Pyridine on amorphous HfO₂: site energies from one adsorption isotherm

Comments on the line "Langmuir sites spread uniformly over a width D in binding energy give θ = (kT/D) ln[(1 + K_max p)/(1 + K_min p)]".

[1] On "Langmuir sites"
The model surface is an amorphous HfO₂ film in equilibrium with pyridine gas, taken as ideal, at pressure p and temperature T. Each site holds at most one molecule, and molecules on different sites do not interact. The binding energy E is counted positive for a bound molecule. Sites of energy E then have the occupation

f(E) = K(E)p/[1 + K(E)p], with K(E) = K₀ exp(E/kT).

The prefactor K₀ is taken to be the same for all sites. The coverage θ is the occupied fraction of all sites, so θ = 1 means that every site is filled.

[2] On "spread uniformly"
The fraction of sites between E and E + dE is dE/D for E_min < E < E_max, where D = E_max − E_min. Hence θ = (1/D) ∫ f(E) dE over this range. Since dK/dE = K/kT,

d ln(1 + Kp)/dE = f(E)/kT.

The integral is therefore kT times the difference of ln(1 + Kp) at the two ends, which is the quoted formula. K_max and K_min belong to E_max and E_min, so they are not independent of D:

K_max/K_min = exp(w), w = D/kT.

The isotherm has two unknowns at a given temperature, w and one equilibrium constant.

[3] The data
The following readings are made for this exercise and rounded as data are. The temperature is 400 K, taken as exact.

Reading 1: p = 0.02 Pa, θ = 0.16
Reading 2: p = 0.2 Pa, θ = 0.40
Reading 3: p = 2 Pa, θ = 0.65
Reading 4: p = 20 Pa, θ = 0.88

Each coverage has an independent standard error σ = 0.01, rounding included. The pressure gauge has a common scale factor with relative standard error γ = 0.05, independent of the coverage errors. Sought are D, K_max and K_min. Readings 1 and 4 will fix them; readings 2 and 3 are kept as a test.

[4] Solving the isotherm for p
Exponentiate wθ = ln[(1 + K_max p)/(1 + K_max p e^(−w))] and collect the terms in p:

K_max p [1 − e^(−w(1−θ))] = e^(wθ) − 1.

With the geometric mean K_m = √(K_max K_min) = K_max e^(−w/2), this becomes

K_m p = sinh(wθ/2)/sinh[w(1−θ)/2].

At θ = 1/2 the right side is 1 for every w. The half-coverage pressure thus gives K_m and says nothing about D.

[5] One equation for the width
Let g(θ,w) be the logarithm of the right side in [4]. Subtracting reading 1 from reading 4 removes K_m:

g(θ₄,w) − g(θ₁,w) = ln(p₄/p₁).

Does this have one root? Write x = wθ/2 and y = w(1−θ)/2. Then

h ≡ ∂g/∂w = (x coth x − y coth y)/w.

The derivative of x coth x is (sinh 2x − 2x)/(2 sinh²x), which is positive for x > 0. As θ rises, x rises and y falls, so h rises. The left side of the equation therefore grows with w.

For w → 0 it tends to ln[θ₄/(1−θ₄)] − ln[θ₁/(1−θ₁)], the value for identical sites. For large w it approaches w(θ₄ − θ₁) and has no upper bound. There is one positive root if ln(p₄/p₁) exceeds the value for identical sites. Here the two numbers are 6.91 and 3.65, so the condition is met.

[6] The inferred parameters
The root is w = 8.58. Multiplication by kT gives D = 296 meV. Reading 1 then gives K_m = 2.02 Pa⁻¹ through [4], and

K_max = K_m e^(w/2) = 147 Pa⁻¹,
K_min = K_m e^(−w/2) = 0.0278 Pa⁻¹.

For readings 2 and 3 the isotherm now predicts θ = 0.398 and θ = 0.657. Both predictions lie within σ of the measured coverages.

[7] How coverage errors reach D
Errors are carried to first order. The slope of g with respect to coverage is

s ≡ ∂g/∂θ = (w/2)[coth(wθ/2) + coth(w(1−θ)/2)].

Let s₁, h₁ and s₄, h₄ be the values at readings 1 and 4, and let H = h₄ − h₁, which is positive by [5]. Varying the equation for w at fixed pressures gives

δw = (s₁ δθ₁ − s₄ δθ₄)/H.

Too high a coverage at the low pressure widens the inferred distribution; too high a coverage at the high pressure narrows it. For independent errors

σ_w = σ √(s₁² + s₄²)/H = 0.29,

and the standard error of D is kT σ_w = 10 meV. The gauge factor cancels in p₄/p₁ and does not affect D.

[8] How errors reach the equilibrium constants
From ln K_max = g(θ₁,w) + w/2 − ln p₁, with δw inserted from [7],

δ ln K_max = [s₁(h₄ + ½) δθ₁ − s₄(h₁ + ½) δθ₄]/H − δ ln p.

Here δ ln p is the common gauge error. For ln K_min replace each +½ by −½. Adding the independent variances gives

σ²(ln K_max) = σ²[s₁²(h₄ + ½)² + s₄²(h₁ + ½)²]/H² + γ²,

and the corresponding expression for K_min. The standard errors are 0.17 for ln K_max and 0.19 for ln K_min.

These two errors are correlated, because the same readings enter both. Their difference ln K_max − ln K_min is w, whose standard error is σ_w from [7]. Adding the two errors as if they were independent would give 0.25, which is too small.

[9] The logarithmic form
The quoted formula can be split without approximation:

θ = (1/w){ln(K_max p) + ln[1 + 1/(K_max p)] − ln(1 + K_min p)}.

The second term tends to zero for K_max p ≫ 1, and the third for K_min p ≪ 1. When both conditions hold, the isotherm takes the logarithmic form θ ≈ (kT/D) ln(K_max p). With the inferred parameters the logarithmic form gives 0.126 at reading 1, which is too low, and 0.931 at reading 4, which is too high.

The coverage θ is plotted against the pressure p for the full isotherm and its logarithmic form, both at T = 400 K with the inferred w = 8.58 and K_max = 147 Pa⁻¹, together with the four readings. The two curves nearly coincide in the middle of the range between 1/K_max and 1/K_min. Towards either end the full isotherm bends away, while the logarithmic form continues straight and reaches θ = 0 at p = 1/K_max and θ = 1 at p = 1/K_min.

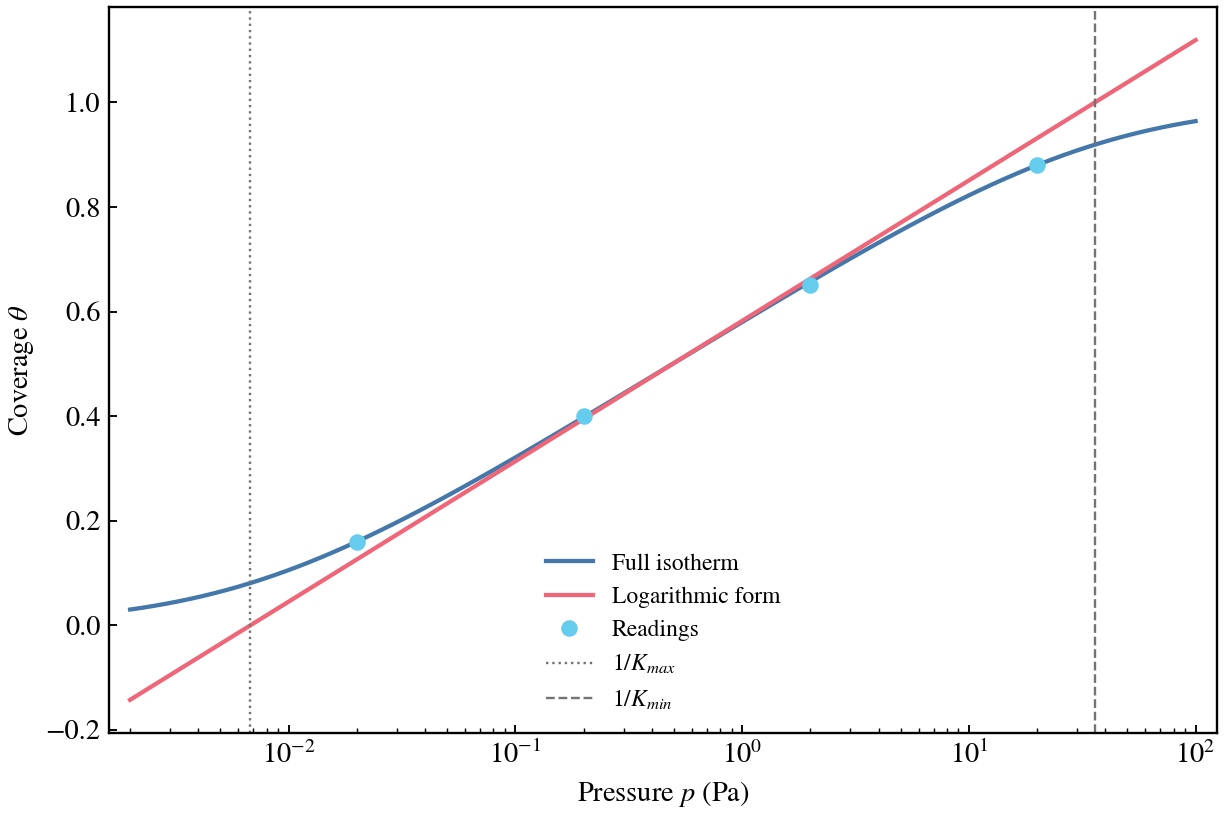

[10] Reading D from a straight line
Differentiating the full isotherm gives

dθ/d ln p = (1/w)[f(E_max) − f(E_min)].

Both occupations lie between 0 and 1, so the slope is below 1/w at every finite pressure. A line through two points of the isotherm, read as if its slope were kT/D, therefore overestimates D. For readings 1 and 4 it gives

kT ln(p₄/p₁)/(θ₄ − θ₁) = 331 meV,

which exceeds the D of [6] by more than twice the standard error found in [7].

[11] What one isotherm leaves open
Add a constant C to every binding energy and multiply K₀ by exp(−C/kT). Every K(E), and with it every coverage at this temperature, stays the same. The data fix the width D = 296 ± 10 meV and the two end constants, but E_max and E_min separately require a value of K₀.